# Critical interaction for a flat liquidus and hidden liquid demixing

## Statement

A binary liquid of components A and B is in contact with pure solid A. Let $x$ be the mole fraction of A in the liquid, $T_m$ the melting temperature of A, $L>0$ its molar enthalpy of fusion, $R$ the gas constant and $\Omega>0$ the regular-solution interaction energy per mole. Positive $\Omega$ means that mixing costs enthalpy. The critical interaction is

$$
\Omega_c=\frac{2RT_m}{1+\left(\ln 2-\tfrac12\right)RT_m/L}. \tag{1}
$$

Under the premises listed below, three cases follow.

- **$\Omega<\Omega_c$.** The liquidus temperature rises strictly with $x$. The liquid miscibility gap lies wholly below the liquidus, so it is metastable: demixing is hidden by crystallisation of A.
- **$\Omega=\Omega_c$.** The liquidus has one horizontal point, an inflection at $x=\tfrac12$. Its temperature equals the critical temperature of the liquid, $\Omega_c/(2R)$.
- **$\Omega>\Omega_c$.** The upper part of the miscibility gap is stable. It ends below at a temperature $T_M$ where two liquids and solid A coexist.

## Premises and conventions

1. Pressure is fixed. The solid is pure A, and no other solid phase is admitted.
2. The enthalpy of fusion $L$ does not depend on temperature. The entropy of fusion is therefore the constant $L/T_m$.
3. The liquid is a regular solution with $\Omega$ independent of temperature and composition.

Molar Gibbs energies are measured from the line $x\mu_A^{\circ}+(1-x)\mu_B^{\circ}$, where $\mu_A^{\circ}$ and $\mu_B^{\circ}$ belong to the pure liquids at the same temperature. Subtracting a function linear in $x$ leaves common tangents and phase equilibria unchanged. The liquid then has the Gibbs energy

$$
g(x,T)=RT\left[x\ln x+(1-x)\ln(1-x)\right]+\Omega x(1-x). \tag{2}
$$

Pure solid A is a point at $x=1$ with height $-L(1-T/T_m)$, because the Gibbs energy of fusion is $L-TL/T_m$.

## Proof

### 1. The liquidus equation

The chemical potential of A in the liquid, relative to pure liquid A, is the intercept at $x=1$ of the tangent to $g$:

$$
\mu_A-\mu_A^{\circ}=g+(1-x)\frac{\partial g}{\partial x}.
$$

The derivative is

$$
\frac{\partial g}{\partial x}=RT\ln\frac{x}{1-x}+\Omega(1-2x).
$$

In the sum, the terms with $\ln(1-x)$ cancel and those with $\ln x$ add to $RT\ln x$. The interaction terms give $\Omega(1-x)[x+1-2x]=\Omega(1-x)^2$. Hence

$$
\mu_A-\mu_A^{\circ}=RT\ln x+\Omega(1-x)^2 .
$$

Define $F$ as the chemical potential of A in the liquid minus that in the solid:

$$
F(x,T)=L\left(1-\frac{T}{T_m}\right)+RT\ln x+\Omega(1-x)^2. \tag{3}
$$

If $F>0$, transfer of A from liquid to solid lowers the Gibbs energy. Equilibrium requires $F=0$. This equation is linear in $T$, and its solution is the liquidus curve

$$
T_l(x)=\frac{L+\Omega(1-x)^2}{L/T_m-R\ln x}. \tag{4}
$$

For $0<x\le 1$ both numerator and denominator are positive. Moreover,

$$
\frac{\partial F}{\partial T}=-\left(\frac{L}{T_m}-R\ln x\right)<0. \tag{5}
$$

A temperature below $T_l(x)$ therefore corresponds to $F>0$, and one above it to $F<0$.

### 2. The slope of the liquidus and the spinodal

Differentiating $F(x,T_l(x))=0$ gives

$$
\frac{dT_l}{dx}=\frac{RT_l/x-2\Omega(1-x)}{L/T_m-R\ln x}. \tag{6}
$$

The numerator equals $(R/x)[T_l(x)-T_s(x)]$, where

$$
T_s(x)=\frac{2\Omega x(1-x)}{R}. \tag{7}
$$

This is the spinodal of the liquid, since

$$
\frac{\partial^2g}{\partial x^2}=\frac{RT}{x(1-x)}-2\Omega
$$

vanishes at $T=T_s(x)$. The liquidus rises where it lies above the spinodal, falls where it lies below, and is horizontal where the two meet.

To compare the curves, evaluate $F$ on the spinodal and call the result $S(x)=F(x,T_s(x))$. By (5), $T_l(x)>T_s(x)$ exactly when $S(x)>0$. On the spinodal $\partial F/\partial x=RT_s/x-2\Omega(1-x)=0$, so the chain rule leaves

$$
\frac{dS}{dx}=\frac{\partial F}{\partial T}\frac{dT_s}{dx}
=-\left(\frac{L}{T_m}-R\ln x\right)\frac{2\Omega(1-2x)}{R}. \tag{8}
$$

The bracket is positive. Thus $S$ falls for $x<\tfrac12$, rises for $x>\tfrac12$, and has its unique minimum at $x=\tfrac12$.

### 3. The critical interaction

At $x=\tfrac12$ the spinodal temperature is

$$
T_c=\frac{\Omega}{2R}. \tag{9}
$$

Inserting it in (3) gives

$$
\begin{aligned}
S(\tfrac12)&=L-\frac{L\Omega}{2RT_m}-\frac{\Omega\ln2}{2}+\frac{\Omega}{4}\\
&=L-\frac{\Omega L}{2RT_m}\left[1+\left(\ln2-\tfrac12\right)\frac{RT_m}{L}\right]\\
&=L\left(1-\frac{\Omega}{\Omega_c}\right),
\end{aligned} \tag{10}
$$

with $\Omega_c$ from (1). The sign of this minimum separates the cases.

**Below critical.** If $\Omega<\Omega_c$, then $S>0$ throughout, so $T_l>T_s$ and $dT_l/dx>0$ throughout.

**At critical.** If $\Omega=\Omega_c$, then $S$ vanishes at $x=\tfrac12$ and is positive elsewhere. The liquidus has one horizontal point, with a positive slope on both sides. To obtain its shape, write (6) as $dT_l/dx=N(x)/Q(x)$, with

$$
N=\frac{RT_l}{x}-2\Omega(1-x),\qquad Q=\frac{L}{T_m}-R\ln x .
$$

At $x=\tfrac12$, $N=0$ and $T_l=\Omega_c/(2R)$. Since the first derivative of $T_l$ vanishes there,

$$
N'=-\frac{RT_l}{x^2}+2\Omega_c=-2\Omega_c+2\Omega_c=0,
$$

so the second derivative of $T_l$ vanishes too. With both derivatives zero, $N''=2RT_l/x^3=8\Omega_c$, and

$$
\frac{d^3T_l}{dx^3}\bigg|_{x=1/2}=\frac{8\Omega_c}{L/T_m+R\ln2}>0. \tag{11}
$$

The horizontal point is therefore an inflection of cubic form.

**Above critical.** If $\Omega>\Omega_c$, the minimum of $S$ is negative. Because $x\ln x\to0$ as $x\to0$, the end limits are $S\to L+\Omega$ at $x\to0$ and $S\to L$ at $x\to1$, both positive. With the monotonic behaviour shown by (8), $S$ has exactly two zeros, one on each side of $x=\tfrac12$. Curve (4) rises to a maximum, falls to a minimum, and rises again.

The loop alone does not establish which phases are stable. That requires the binodal.

### 4. The miscibility gap of the liquid

The function $g$ is symmetric about $x=\tfrac12$. Write the compositions of a symmetric pair as

$$
x_-=\frac{1-u}{2},\qquad x_+=\frac{1+u}{2},\qquad 0<u<1.
$$

The condition $\partial g/\partial x=0$ at these compositions becomes $\Omega u=2RT\,\operatorname{artanh}u$, or

$$
T_b(u)=T_c\,\frac{u}{\operatorname{artanh}u}. \tag{12}
$$

The functions $u/(1-u^2)$ and $\operatorname{artanh}u$ both vanish at $u=0$, and

$$
\frac{d}{du}\left[\frac{u}{1-u^2}-\operatorname{artanh}u\right]=\frac{2u^2}{(1-u^2)^2}>0.
$$

It follows that

$$
\operatorname{artanh}u<\frac{u}{1-u^2}. \tag{13}
$$

This inequality has two consequences.

- The derivative of $u/\operatorname{artanh}u$ is $[\operatorname{artanh}u-u/(1-u^2)]/\operatorname{artanh}^2u<0$. Thus $T_b$ falls strictly from $T_c$ to zero as $u$ goes from 0 to 1, and each temperature $0<T<T_c$ has exactly one pair $x_\pm$.
- Since $T_s=T_c(1-u^2)$, (12) and (13) give $T_b>T_s$. Hence $\partial^2g/\partial x^2>0$ at $x_\pm$, and both are minima of $g$.

The two minima have equal height by symmetry. Their common tangent is horizontal, and $g$ lies on or above it. Outside the interval from $x_-$ to $x_+$, $g$ is convex. The pair $x_\pm$ therefore forms the binodal. For $T>T_c$, $g$ is convex at every composition and the liquid does not demix.

### 5. Stability of the gap against solid A

Let $g_b(T)=g(x_\pm,T)$ be the height of the common tangent, and define its height above the solid point at $x=1$:

$$
D(T)=L\left(1-\frac{T}{T_m}\right)+g_b(T). \tag{14}
$$

If $D<0$, the solid point lies above the tangent. Every liquid and solid state then lies on or above that line, so the pair of liquids is the equilibrium state between $x_-$ and $x_+$. If $D>0$, the solid point lies below the tangent, and a mixture of solid A with the liquid $x_-$ has a lower Gibbs energy than the liquid pair. The gap is then metastable.

Because $\partial g/\partial x=0$ at $x_\pm$, the tangent intercept at $x=1$ is $g_b$. Thus $D(T)=F(x_\pm,T)$. The same condition removes the contribution of the changing composition from the temperature derivative:

$$
\frac{dD}{dT}=-\frac{L}{T_m}+R\left[x_-\ln x_-+x_+\ln x_+\right]<0. \tag{15}
$$

So $D$ falls strictly with temperature. Its end values are as follows.

- As $T\to0$, $g_b\to0$, because the minimum of $g$ lies between $-RT\ln2$ and 0. Hence $D\to L>0$.
- As $T\to T_c$, both $x_\pm\to\tfrac12$. Hence $D\to S(\tfrac12)=L(1-\Omega/\Omega_c)$ by (10).

**Hidden demixing.** If $\Omega\le\Omega_c$, then $D>0$ for every $T<T_c$. Each point of the binodal below its summit has $F>0$, so by (5) it lies below the liquidus. At the summit the liquidus lies above the critical point for $\Omega<\Omega_c$ and touches it for $\Omega=\Omega_c$. The whole gap below its summit is metastable.

The vertical distance at $x=\tfrac12$ follows from the linearity of $F$ in $T$:

$$
T_l(\tfrac12)-T_c=\frac{L(1-\Omega/\Omega_c)}{L/T_m+R\ln2}. \tag{16}
$$

**Stable demixing.** If $\Omega>\Omega_c$, $D$ changes sign at exactly one temperature $T_M<T_c$. For $T_M<T<T_c$ the two liquids are stable against solid A; for $T<T_M$ they are not. At $T_M$, $F=0$ at both binodal compositions, so

$$
T_l(x_-)=T_l(x_+)=T_M. \tag{17}
$$

Two liquids and solid A coexist there. Since $T_b>T_s$, (6) gives a positive liquidus slope at both compositions. The maximum and minimum of curve (4) therefore lie between them. In the equilibrium diagram, the horizontal three-phase line at $T_M$ replaces this loop, and the stable miscibility gap stands on that line. This completes the proof.

## Illustration: a model Zn liquidus in Sn–Zn

Let A play the part of Zn and B that of Sn in a model solder. The model takes an assumed melting temperature $T_m$ of 700 K and an assumed enthalpy of fusion $L$ of 7000 J/mol. Equation (1) gives

$\Omega_c$ = 1.003 × 10⁴ J/mol.

The liquidus with this interaction is horizontal at $x=\tfrac12$ and 603.1 K.

For an assumed interaction of 9000 J/mol, which is below $\Omega_c$, the critical temperature of the liquid is 541.2 K. Equation (4) puts the liquidus at $x=\tfrac12$ at 586.8 K. The summit of the miscibility gap is hidden 45.6 K below the liquidus, in agreement with (16).

Raising the interaction to an assumed 11000 J/mol takes the model above $\Omega_c$. The critical temperature becomes 661.5 K, and the solution of $D(T_M)=0$ is $T_M$ = 617.4 K. At $T_M$ the coexisting liquids have Zn mole fractions 0.282 and 0.718. Between $T_M$ and the critical temperature, the model has a stable liquid miscibility gap. These values are results of the model with its assumed parameters.

The stability of the gap against solid A, step 5 of the proof, is illustrated by plotting the liquidus (4) and the binodal (12) against $x$ for $\Omega$ = 9000 J/mol and 11000 J/mol, with $T_m$ = 700 K and $L$ = 7000 J/mol held fixed. For the smaller interaction the whole binodal lies below its liquidus. For the larger one the top of the binodal rises above its liquidus, and the two curves cross at the two liquid compositions that coexist at $T_M$.

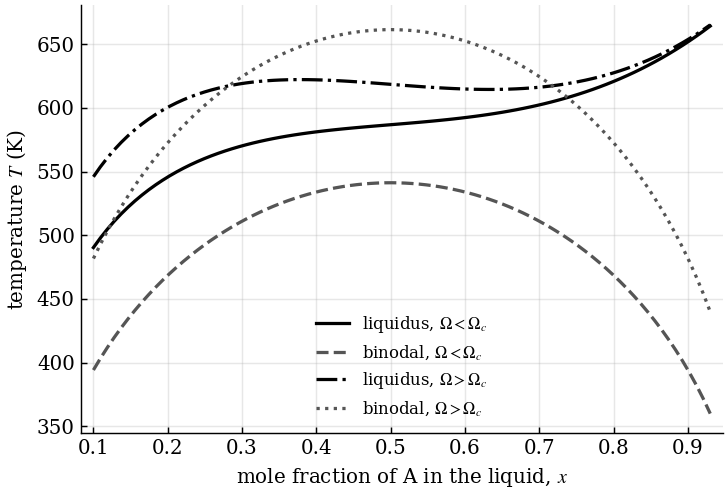

